Appendix: Energy window of interface states at the SiN/AlGaN interface of a SiN/AlGaN/GaN stack

A.1 Model and conventions

The depth Δ = E_c − E is counted downward from the AlGaN conduction-band edge at the SiN/AlGaN interface. Interface states exchange electrons with this band alone, the electrons there are non-degenerate, and the degeneracy factor of a state is 1. The local electron density n follows the gate signal without delay.

With capture cross-section σ, mean thermal speed v = √(8kT/(πm)) and effective density of states N_c = 2(2πmkT/h²)^(3/2), detailed balance gives the emission rate

e = σ v N_c exp(−Δ/kT).

The window edge is the depth at which a state, with the Fermi level at its energy, has an in-phase occupation response equal to half its low-frequency value.

The temperature is 500 K and the frequency f is 1000 Hz. The model AlGaN layer has an assumed effective mass of 0.25 electron masses, an assumed σ of 1.0 × 10⁻¹⁵ cm² and an assumed gap of 3.8 eV.

Two made-up readings describe one discrete interface level, with the Fermi level held at its energy. Its in-phase response at f is half the low-frequency value, so its depth is the window edge. After a small gate step its occupation relaxes with a time constant of 0.159 ms.

A.2 An attempt that is wrong

The following argument contains an error and reaches a wrong answer.

(1) With the Fermi level at the state, capture and emission contribute equally to relaxation, so the response time is τ = 1/(2e).

(2) One cycle lasts 1/f, so the state at the window edge has τ = 1/f.

(3) Hence Δ = kT ln(2σ v N_c/f) = 0.851 eV.

(4) The gate step, inserted in τ = 1/(2e), gives 0.771 eV for the same level. The difference of 79.2 meV is therefore a physical deepening of the level under the alternating signal.

A.3 The symptom

Put the depth from (3) back into the model. A state there has τ = 1/f, hence ωτ = 2π with ω = 2πf. Its in-phase response, 1/(1 + ω²τ²) as derived in A.5, is 2.47 % of the low-frequency value. The definition of the edge demands one half.

The claimed deepening is also suspect in form. If the step time is written as 1/ω, the difference between the two depths is kT ln(2π). It contains neither σ nor N_c nor f, so it carries no property of the interface.

A.4 The faulty line

Line (2) is wrong. The period is the time for a phase advance of 2π, whereas the response time is compared with the time for a phase advance of one radian, 1/ω. Line (4) then turns this factor of 2π into an energy and assigns it to the level.

A.5 Mended derivation

The occupation p of a state obeys

dp/dt = σ v n(1 − p) − e p.

Set n = n₀ + n₁ exp(iωt) and p = p₀ + p₁ exp(iωt), and keep first-order terms:

p₁ = σ v n₁(1 − p₀)/(iω + σ v n₀ + e).

Relative to its low-frequency value,

p₁(ω)/p₁(0) = 1/(1 + iωτ), with τ = 1/(σ v n₀ + e).

The same linear equation makes the occupation relax as exp(−t/τ) after a small step, so both readings probe the same τ.

With the Fermi level at the state, n₀ = N_c exp(−Δ/kT). Then σ v n₀ = e, p₀ = 1/2 and τ = 1/(2e), which confirms line (1).

The in-phase part is 1/(1 + ω²τ²). It equals one half at ωτ = 1, so the edge has τ = 1/(2πf), or 0.159 ms. Therefore

Δ_edge = kT ln(2σ v N_c τ) = kT ln(σ v N_c/(πf)) = 0.771 eV.

In terms of the mean emission time t_m = 1/e = 2τ = 1/(πf), this reads Δ_edge = kT ln(σ v N_c t_m). Since τ grows with Δ, deeper states respond by less than half.

The window covers the upper 20 % of the assumed gap. A midgap state, with the Fermi level at its energy, has τ = 3.8 × 10⁷ s. Its occupation amplitude at f is 4.2 × 10⁻¹² of the low-frequency amplitude, so it acts as fixed charge for the alternating signal.

A.6 Size of the error

The slip multiplies the response time by 2π and moves the edge by

Δ_wrong − Δ_edge = kT ln(2π) = 79.2 meV,

which is 10 % of the correct window depth. With the mended response time, the depths from the alternating signal and from the gate step differ by 0.04 meV. The deepening claimed in line (4) was produced by the choice of response time.

The plot below shows the in-phase response, relative to its low-frequency value, against the depth Δ of a state with the Fermi level at its energy, for T = 500 K, f = 1000 Hz, an effective mass of 0.25 electron masses and σ = 1.0 × 10⁻¹⁵ cm². The curve crosses one half at Δ_edge, whereas at Δ_wrong it has already fallen to 2.47 %.

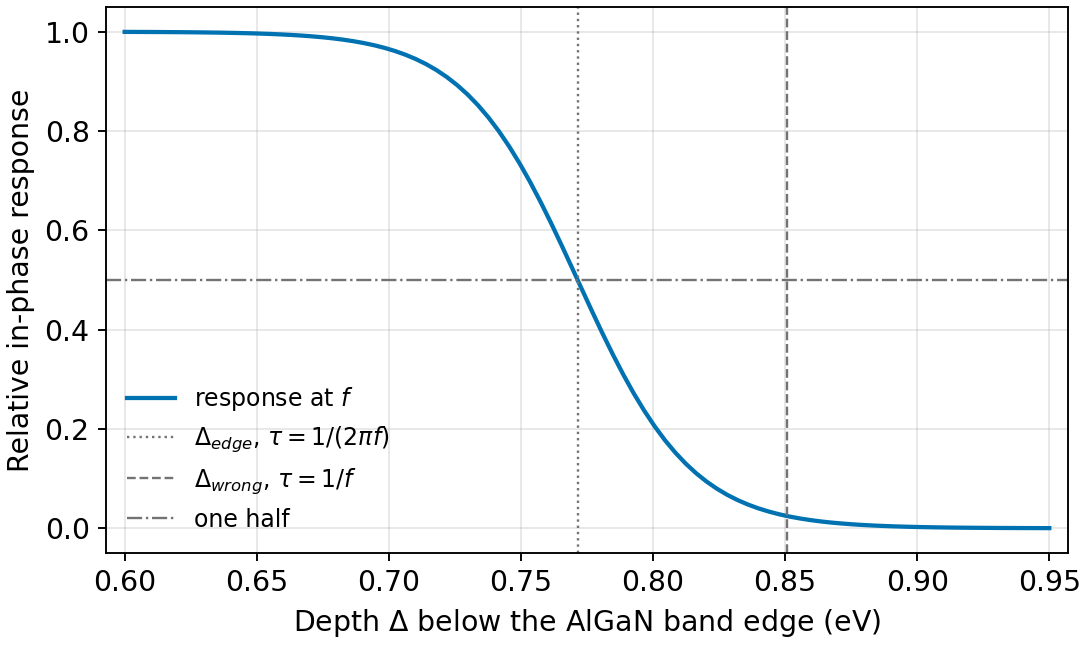

